\section*{The Schiff moment in a model of $^{207}$PbO: a wrong derivation and its repair}

The attempt in Section 2 is \textbf{wrong}. It loses the screening term of the nuclear Schiff moment, and for the model of $^{207}$PbO treated below it gives an energy shift of the wrong sign. The premises of Section 1 serve both the wrong and the mended derivation. At each prompt, write down your prediction before reading on.

\subsection*{1. Premises}

Gaussian units are used. The electron has charge $-e$, and $e^2=E_{\mathrm h}a_0$, with $E_{\mathrm h}$ the Hartree energy and $a_0$ the Bohr radius. The model molecule is assumed to have a closed-shell $^1\Sigma^+$ ground state. Its lead nucleus, of charge $Ze$, is assumed to be rigid, to have spin $I=1/2$, and to interact with its surroundings through its charge density alone. The position $\mathbf r$ is measured from the centre of mass of this nucleus. The unit vector $\boldsymbol\sigma$ points along the nuclear spin, and the unit vector $\mathbf n$ points from lead to oxygen.

By the Wigner--Eckart theorem, a spin-$1/2$ state has no charge multipole of rank above 1, so
\begin{equation}
\rho(\mathbf r)=\rho_0(r)+\delta\rho(\mathbf r),\qquad
\delta\rho=\chi(r)\,\boldsymbol\sigma\cdot\hat{\mathbf r}.
\end{equation}
The product $\boldsymbol\sigma\cdot\hat{\mathbf r}$ changes sign under space inversion and under time reversal, so $\delta\rho$ is the part that violates both symmetries. We work to first order in $\delta\rho$ and define
\begin{equation}
\langle r^2\rangle=\frac{1}{Ze}\int r^2\rho\,d^3r,\qquad
\mathbf d=\int\mathbf r\,\rho\,d^3r,\qquad
\mathbf M=\int r^2\mathbf r\,\rho\,d^3r .
\end{equation}
Both vectors lie along the spin: $\mathbf d=d\,\boldsymbol\sigma$ and $\mathbf M=M\boldsymbol\sigma$.

The unperturbed molecule, with $\delta\rho=0$, is neutral and is taken to be in a bound stationary state of its internal motion. A uniform static field orients it so that the mean axis in this state is $\langle\mathbf n\rangle=\eta\,\hat{\mathbf z}$. Let $n_e(\mathbf r)$ be the mean electron density, and let $\Phi(\mathbf r)$ be the mean potential of the electrons, the oxygen nucleus and the applied field. The first-order energy shift is
\begin{equation}\label{eq:first}
\Delta E=\int\delta\rho(\mathbf r)\,\Phi(\mathbf r)\,d^3r .
\end{equation}
The orthogonality of spherical harmonics selects the $l=1$ part of $\Phi$ in this integral.

We assume that the $l=1$ part of $n_e$ is linear across the nucleus, equal to $\mathbf g\cdot\mathbf r$, and that its slope is carried along with the molecular axis:
\begin{equation}\label{eq:X}
\mathbf g=\frac{3}{2\pi}\,X\,\langle\mathbf n\rangle,\qquad
X=\frac{2\pi}{3}\,\bigl(\mathbf n\cdot\nabla n_e\bigr)_{\mathbf r=0}.
\end{equation}
In the definition of $X$ the density is taken in the frame of the molecule, and the gradient means the slope of its $l=1$ part. The oxygen nucleus and the sources of the applied field lie outside the lead nucleus, so inside it Poisson's equation reads $\nabla^2\Phi=4\pi e\,n_e$.

\paragraph{Predict.} Which regular $l=1$ potential solves this equation, and what does the equation leave undetermined?

\medskip
Since $\nabla^2(r^2\,\mathbf g\cdot\mathbf r)=10\,\mathbf g\cdot\mathbf r$, the solution is
\begin{equation}\label{eq:Phi}
\Phi_1(\mathbf r)=-\boldsymbol{\mathcal E}_0\cdot\mathbf r+\frac{2\pi e}{5}\,r^2\,\mathbf g\cdot\mathbf r .
\end{equation}
The undetermined vector $\boldsymbol{\mathcal E}_0$ is the mean electric field at the centre of mass of the nucleus. Inserting \eqref{eq:Phi} in \eqref{eq:first} gives
\begin{equation}\label{eq:two}
\Delta E=-\mathbf d\cdot\boldsymbol{\mathcal E}_0+\frac{2\pi e}{5}\,\mathbf M\cdot\mathbf g .
\end{equation}

\subsection*{2. The wrong attempt}

The attempt argues as follows. The nucleus is charged, and in a stationary state it does not accelerate. The other charges must therefore have rearranged to screen the field at the nucleus:
\begin{equation}\label{eq:bad}
\boldsymbol{\mathcal E}_0=0\qquad\text{(wrong)}.
\end{equation}
The dipole term of \eqref{eq:two} then drops out, and with \eqref{eq:X} the remainder is
\begin{equation}\label{eq:wrong}
\Delta E_{\mathrm w}=4\pi e\,\mathbf S_{\mathrm w}\cdot\mathbf g
=6eS_{\mathrm w}X\,\boldsymbol\sigma\cdot\langle\mathbf n\rangle,\qquad
\mathbf S_{\mathrm w}=S_{\mathrm w}\boldsymbol\sigma=\frac{\mathbf M}{10}\qquad\text{(wrong)}.
\end{equation}
This expression has the dimension of an energy. It reverses with the spin and with the orientation, and it vanishes when the nucleus is shrunk to a point at fixed $d$. None of these checks exposes the mistake.

\paragraph{Predict.} Find a nonzero $\delta\rho$ whose energy shift you know without evaluating any integral. Does \eqref{eq:wrong} reproduce it?

\subsection*{3. The symptom}

Displace the spherical charge rigidly from the centre of mass by a small vector $\mathbf a$ along the spin, so that $\delta\rho=-\mathbf a\cdot\nabla\rho_0$. Let $\mathbf R$ and $\mathbf P$ be the position and momentum of the nucleus, and $H_0$ the unperturbed Hamiltonian. The displacement replaces $\mathbf R$ by $\mathbf R+\mathbf a$ in the potential energy, so the perturbation is
\begin{equation}\label{eq:comm}
\mathbf a\cdot\nabla_{\mathbf R}H_0=\frac{i}{\hbar}\,[\mathbf a\cdot\mathbf P,H_0].
\end{equation}
A commutator with $H_0$ has zero mean in a bound eigenstate of $H_0$. The true first-order shift is therefore zero.

Now evaluate the moments of the same $\delta\rho$. Integration by parts moves the gradient onto $r_i$ or $r^2r_i$. We have $\partial_j(r^2r_i)=r^2\delta_{ij}+2r_ir_j$, and the angular average of $r_ir_j$ is $r^2\delta_{ij}/3$. Hence
\begin{equation}\label{eq:rigid}
\mathbf d=Ze\,\mathbf a,\qquad
\mathbf M=\frac53\,Ze\,\langle r^2\rangle\,\mathbf a .
\end{equation}
The attempt thus predicts
\begin{equation}
\Delta E_{\mathrm w}=\frac{2\pi}{3}\,Ze^2\langle r^2\rangle\,\mathbf a\cdot\mathbf g ,
\end{equation}
which differs from zero whenever $\mathbf a\cdot\mathbf g\neq0$. \emph{The wrong formula assigns an energy to a change of variable.}

The same defect appears as a dependence on the origin. Measure $\mathbf r$ from a point $\mathbf b$ that is of first order, like $\delta\rho$. Seen from there, the spherical charge is displaced by $-\mathbf b$. To first order $\langle r^2\rangle$ is unchanged, and \eqref{eq:rigid} gives
\begin{equation}\label{eq:origin}
\mathbf d\to\mathbf d-Ze\,\mathbf b,\qquad
\mathbf M\to\mathbf M-\frac53\,Ze\,\langle r^2\rangle\,\mathbf b .
\end{equation}
So $\mathbf S_{\mathrm w}$ changes by $-\frac16Ze\langle r^2\rangle\mathbf b$, although the molecule is the same.

\paragraph{Predict.} Which line is at fault: the potential \eqref{eq:Phi}, the energy \eqref{eq:two} or the screening condition \eqref{eq:bad}?

\subsection*{4. The faulty line}

The faulty line is \eqref{eq:bad}. The zero mean of the commutator in \eqref{eq:comm} says that the mean \emph{force} on the nucleus vanishes:
\begin{equation}\label{eq:force}
\int\rho_0(r)\,\nabla\Phi(\mathbf r)\,d^3r=0 .
\end{equation}
For a point nucleus this makes the field at its position zero, so that a point dipole causes no first-order shift, which is Schiff's theorem. For a finite nucleus it makes the \emph{charge-weighted average} of the field zero. When $\mathbf g\neq0$, the electrons inside the nucleus make the field \eqref{eq:Phi} describes vary with position, and its average differs from its central value.

\paragraph{Predict.} Use \eqref{eq:force} to find $\boldsymbol{\mathcal E}_0$. With which power of the nuclear radius does $\mathbf d\cdot\boldsymbol{\mathcal E}_0$ scale at fixed $d$, compared with the term in $\mathbf M$?

\subsection*{5. The mended derivation}

Integration by parts turns \eqref{eq:force} into an integral of $\Phi\,\nabla\rho_0$. Since $\nabla\rho_0$ has $l=1$, we may replace $\Phi$ by $\Phi_1$. The field and its average over directions are
\begin{equation}
-\nabla\Phi_1=\boldsymbol{\mathcal E}_0-\frac{2\pi e}{5}\bigl[r^2\mathbf g+2\mathbf r\,(\mathbf g\cdot\mathbf r)\bigr],\qquad
\overline{-\nabla\Phi_1}=\boldsymbol{\mathcal E}_0-\frac{2\pi e}{3}\,r^2\mathbf g .
\end{equation}
Weighting with $\rho_0$ and setting the result to zero gives the line that replaces \eqref{eq:bad}:
\begin{equation}\label{eq:good}
\boldsymbol{\mathcal E}_0=\frac{2\pi e}{3}\,\langle r^2\rangle\,\mathbf g
=e\,\langle r^2\rangle X\,\langle\mathbf n\rangle .
\end{equation}
At fixed $d$ and fixed shape, both terms of \eqref{eq:two} therefore scale as the square of the nuclear radius. The attempt kept one term and discarded another of the same order. Keeping both,
\begin{equation}\label{eq:S}
\Delta E=4\pi e\,\mathbf S\cdot\mathbf g,\qquad
\mathbf S=S\boldsymbol\sigma=\frac1{10}\left[\int r^2\mathbf r\,\rho\,d^3r-\frac53\,\langle r^2\rangle\,\mathbf d\right].
\end{equation}
The vector $\mathbf S$ is the Schiff moment. With \eqref{eq:X}, the shift becomes
\begin{equation}\label{eq:shift}
\Delta E=6eSX\,\boldsymbol\sigma\cdot\langle\mathbf n\rangle .
\end{equation}
The same energy results if the electrons feel the contact potential
\begin{equation}
\phi(\mathbf r)=4\pi\,\mathbf S\cdot\nabla\delta(\mathbf r),
\end{equation}
because integration by parts gives $-e\int n_e\,\phi\,d^3r=4\pi e\,\mathbf S\cdot\mathbf g$.

\paragraph{Predict.} Does $\mathbf S$ pass both tests of Section 3? Is there an origin about which $\mathbf M/10$ is the right moment?

\medskip
For the rigid displacement, \eqref{eq:rigid} gives $\mathbf M=\frac53\langle r^2\rangle\mathbf d$, so $\mathbf S=0$ as required. Under the change of origin \eqref{eq:origin}, the changes of the two terms in the bracket cancel. The choice $\mathbf b=\mathbf d/(Ze)$ makes the dipole moment vanish, so $\mathbf S$ equals $\mathbf M/10$ taken about the centre of \emph{charge}.

The cancellation needs a common origin for the two moments. If $\mathbf M$ is measured from $\mathbf b$ while $\mathbf d$ is measured from the centre of mass, the result is off by $-\frac16Ze\langle r^2\rangle\mathbf b$. For $\mathbf b=-\mathbf d/(Ze)$, this mismatch causes the same error as dropping the screening term.

\subsection*{6. The size of the error in the model of $^{207}$PbO}

The charge and mass numbers are $Z=82$ and $A=207$. The other parameters below are assumed, so the results belong to the model and not to the real molecule.

\paragraph{The electronic factor.} Near the lead nucleus, take nonrelativistic electrons in the field of a point charge $Ze$, with the orbital energy and the potential of the other charges set to zero. In atomic units, the radial equation and its regular solution are
\begin{equation}
(rf_l)''+\left[\frac{2Z}{r}-\frac{l(l+1)}{r^2}\right]rf_l=0,\qquad
f_l=\sqrt{\frac2r}\;J_{2l+1}\bigl(\sqrt{8Zr}\bigr),
\end{equation}
where $J$ is a Bessel function. For large argument, $rf_l$ oscillates with amplitude $\sqrt{2/(\pi q)}$, where $q=\sqrt{2Z/r}$ is the local momentum. This is a semiclassical wave whose prefactor of $q^{-1/2}$ contains no $Z$. We take the coefficients of the $f_l$ to be fixed by the outer, bonding region and to be independent of $Z$.

Assume that the slope of the density comes from one doubly occupied orbital, which near the nucleus is $c_sf_0Y_{00}+c_pf_1Y_{10}$, with real coefficients and polar axis $\mathbf n$.

\paragraph{Predict.} With which power of $Z$ does $X$ grow?

\medskip
For small $r$, the leading terms are $f_0=2Z^{1/2}$ and $f_1=\frac23Z^{3/2}r$. The $l=1$ part of the density is the cross term $4c_sc_pf_0f_1Y_{00}Y_{10}$. With $Y_{00}Y_{10}=\sqrt3\cos\theta/(4\pi)$, its slope is $4c_sc_pZ^2/(\sqrt3\,\pi)$. Relativity enters the model through a factor $K$, defined as the ratio of the relativistic slope to this one, with the premise of linearity retained. Restoring units,
\begin{equation}
X=\frac{8}{3\sqrt3}\,c_sc_p\,\frac{Z^2K}{a_0^4}.
\end{equation}
The assumed values $c_s=0.5$, $c_p=-0.3$ and $K=5$ give $X=-7760\,a_0^{-4}$.

\paragraph{The nuclear factor.} Assume that $\rho_0$ is uniform inside a radius $R_N=r_0A^{1/3}$, with an assumed $r_0=1.2$~fm. Then $R_N=7.10$~fm and $\langle r^2\rangle=\frac35R_N^2=30.2$~fm$^2$. For the symmetry-violating part, assume
\begin{equation}
\delta\rho=\frac{3(k+4)\,d}{4\pi R_N^4}\left(\frac{r}{R_N}\right)^{k}\boldsymbol\sigma\cdot\hat{\mathbf r}\qquad(r<R_N),
\end{equation}
and zero outside. Its dipole moment is $d$ for every value of the assumed exponent $k\geq1$, and a larger $k$ moves the dipole density towards the surface.

\paragraph{Predict.} Here $\frac53\langle r^2\rangle=R_N^2$. Is $M/d$ larger or smaller than this, and what follows for the sign of $S/d$?

\medskip
The ratio $M/d$ is an average of $r^2$ over the interior with a positive weight, so it is smaller than $R_N^2$, and $S/d$ is negative. The radial integrals give $M=dR_N^2(k+4)/(k+6)$, so
\begin{equation}\label{eq:ratio}
S_{\mathrm w}=\frac{k+4}{10(k+6)}\,dR_N^2,\qquad
S=-\frac{dR_N^2}{5(k+6)},\qquad
\frac{\Delta E_{\mathrm w}}{\Delta E}=\frac{S_{\mathrm w}}{S}=-\frac{k+4}{2}.
\end{equation}

Take an assumed dipole moment $d=10^{-8}\,e$~fm, an assumed orientation $\eta=0.5$, and the spin along $+z$. For $k=1$, the Schiff moment is $S=-1.44 \times 10^{-8}\,e$~fm$^3$, while the attempt gives $S_{\mathrm w}=3.60 \times 10^{-8}\,e$~fm$^3$. The table lists the shifts divided by Planck's constant $h$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$k$ & $S/d$ (fm$^2$) & $S_{\mathrm w}/d$ (fm$^2$) & $\Delta E/h$ (Hz) & $\Delta E_{\mathrm w}/h$ (Hz) & $\Delta E_{\mathrm w}/\Delta E$\\
\hline
$1$ & $-1.44$ & $3.60$ & $0.0149$ & $-0.0372$ & $-2.5$\\
$2$ & $-1.26$ & $3.78$ & $0.0130$ & $-0.0391$ & $-3.0$\\
$6$ & $-0.840$ & $4.20$ & $0.00869$ & $-0.0434$ & $-5.0$\\
$\infty$ & $0$ & $5.04$ & $0$ & $-0.0521$ & diverges\\
\hline
\end{tabular}
\end{center}

In the limit $k\to\infty$, $\delta\rho$ becomes a surface layer proportional to $\boldsymbol\sigma\cdot\hat{\mathbf r}$. This is the rigid displacement of Section 3, for which the whole of $\Delta E_{\mathrm w}$ is spurious.

\paragraph{Predict.} Does the difference $\Delta E_{\mathrm w}-\Delta E$ depend on $k$? Could a different value of $X$ remove the relative error?

\medskip
Subtracting \eqref{eq:shift} from \eqref{eq:wrong} leaves
\begin{equation}
\Delta E_{\mathrm w}-\Delta E=\mathbf d\cdot\boldsymbol{\mathcal E}_0
=e\,d\,\langle r^2\rangle X\,\boldsymbol\sigma\cdot\langle\mathbf n\rangle ,
\end{equation}
which contains no $k$. By \eqref{eq:good}, the central field that the attempt set to zero has the $z$ component $-2.16 \times 10^{7}$~V/m in SI units, and the error in every row is $(\Delta E_{\mathrm w}-\Delta E)/h=-0.0521$~Hz. The ratio in \eqref{eq:ratio} contains none of $X$, $\eta$, $d$ and $R_N$, so no change in the electronic factor removes it. For every finite $k\geq1$ in this model, the attempt gives the wrong sign and a magnitude too large by the factor $(k+4)/2$, which is at least $5/2$.

The energy shift divided by $h$ is plotted against the exponent $k$ for both derivations, at fixed $d=10^{-8}\,e$~fm, $\eta=0.5$ and $X=-7760\,a_0^{-4}$, with the spin along $+z$. The two curves lie on opposite sides of zero and stay 0.0521~Hz apart. As $k$ grows and $\delta\rho$ approaches a rigid displacement, the true shift falls to zero, while the attempt tends to the wholly spurious value $-0.0521$~Hz.

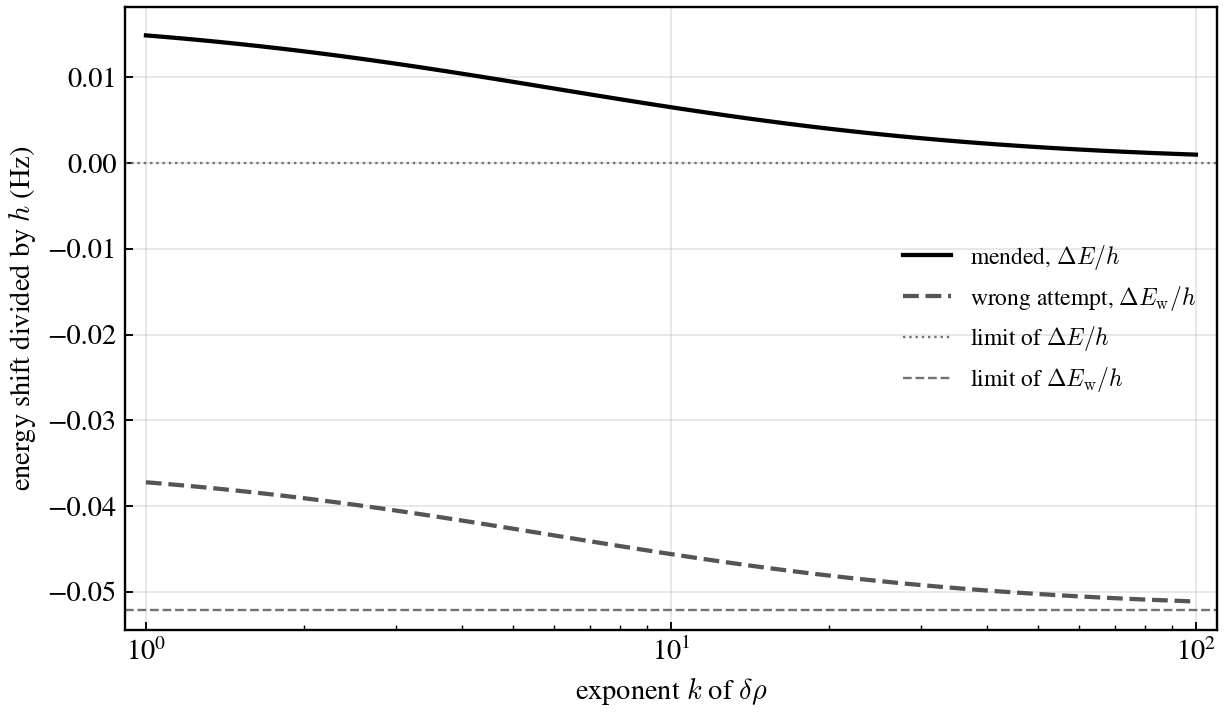

